Lifting one electron from an s orbital to a 3p orbital in silicon, or to a 3d orbital in titanium, costs a promotion energy. A pseudopotential makes the calculation cheaper by replacing the inner electrons with an effective potential, built here in four approximate steps. The figure compares the resulting errors with the energy itself and with two effects left out of the density-functional reference calculation: spin polarization and relativity.

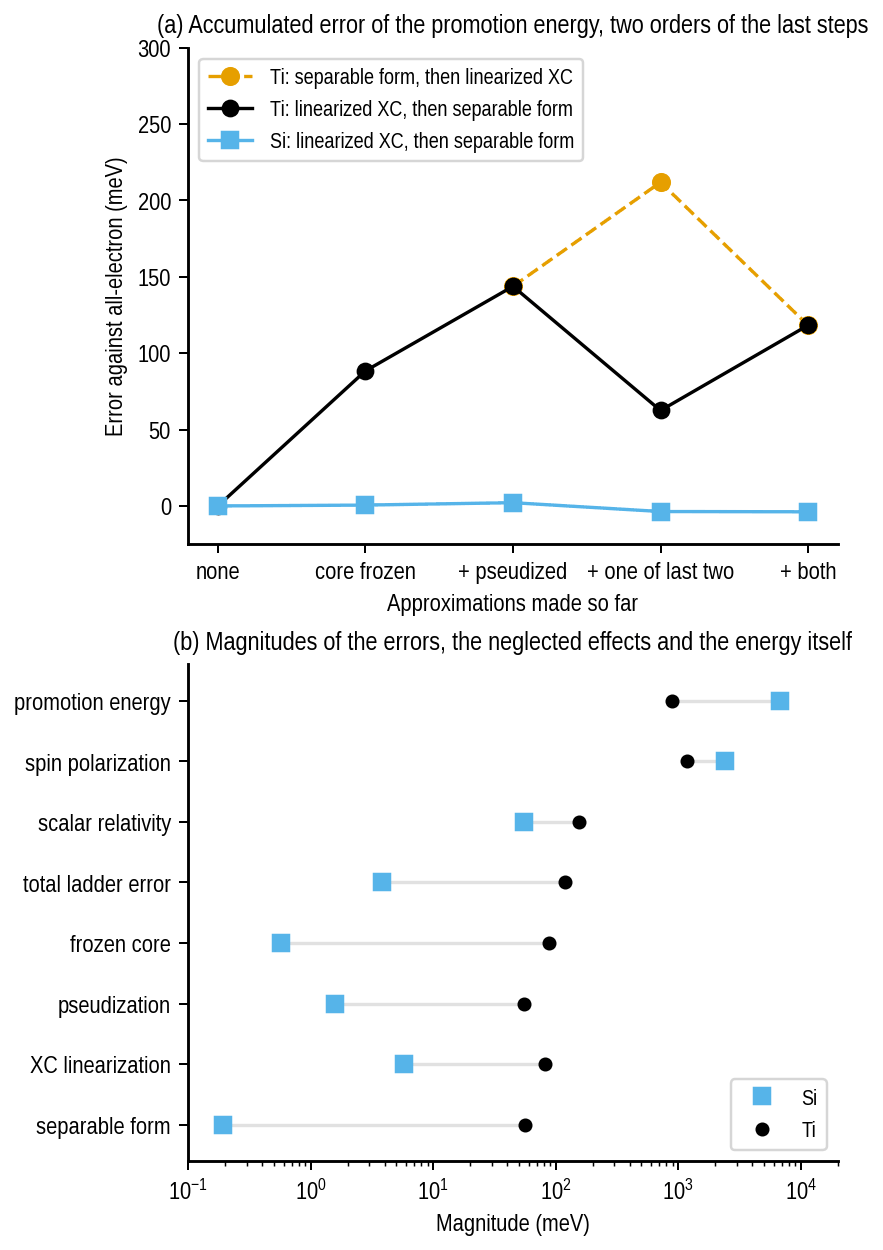

**Start with distances in (b).** The axis is logarithmic, so a distance means a ratio, and one decade is a factor of 10. From the blue square for "total ladder error" to the one for "promotion energy" is about 3.25 decades. The relative error for silicon is therefore $10^{-3.25}\approx 0.0006$, or 0.06 %. Now measure the same gap between the black dots. It is shorter than one decade, so titanium's error exceeds a tenth of its promotion energy.

**Use (a) for signs.** Panel (b) shows only magnitudes. Titanium's four lowest dots add up to about 280 meV, yet its total is far smaller. The black line in (a) shows why: one step goes down, cancelling more than half of the error built up before it. That step is linearized XC, which computes exchange and correlation from the outer electrons' density alone. Follow the dashed line, where this step comes last: the error first climbs to about 210 meV, then falls to about 120 meV. The final total is this low only because errors of opposite sign cancel.

**Then set the scale.** Compare "total ladder error" with the two rows above it. For silicon, both neglected effects are more than ten times larger, so the pseudopotential error is negligible beside either. For titanium, it is small beside spin polarization but comparable with relativity.

Finally, compare titanium's top two dots. The spin effect, estimated with the orbitals held fixed, is larger than the promotion energy itself. Since it lowers that energy, it could even reverse the sign. For the real titanium atom, spin has to be dealt with before the pseudopotential is refined.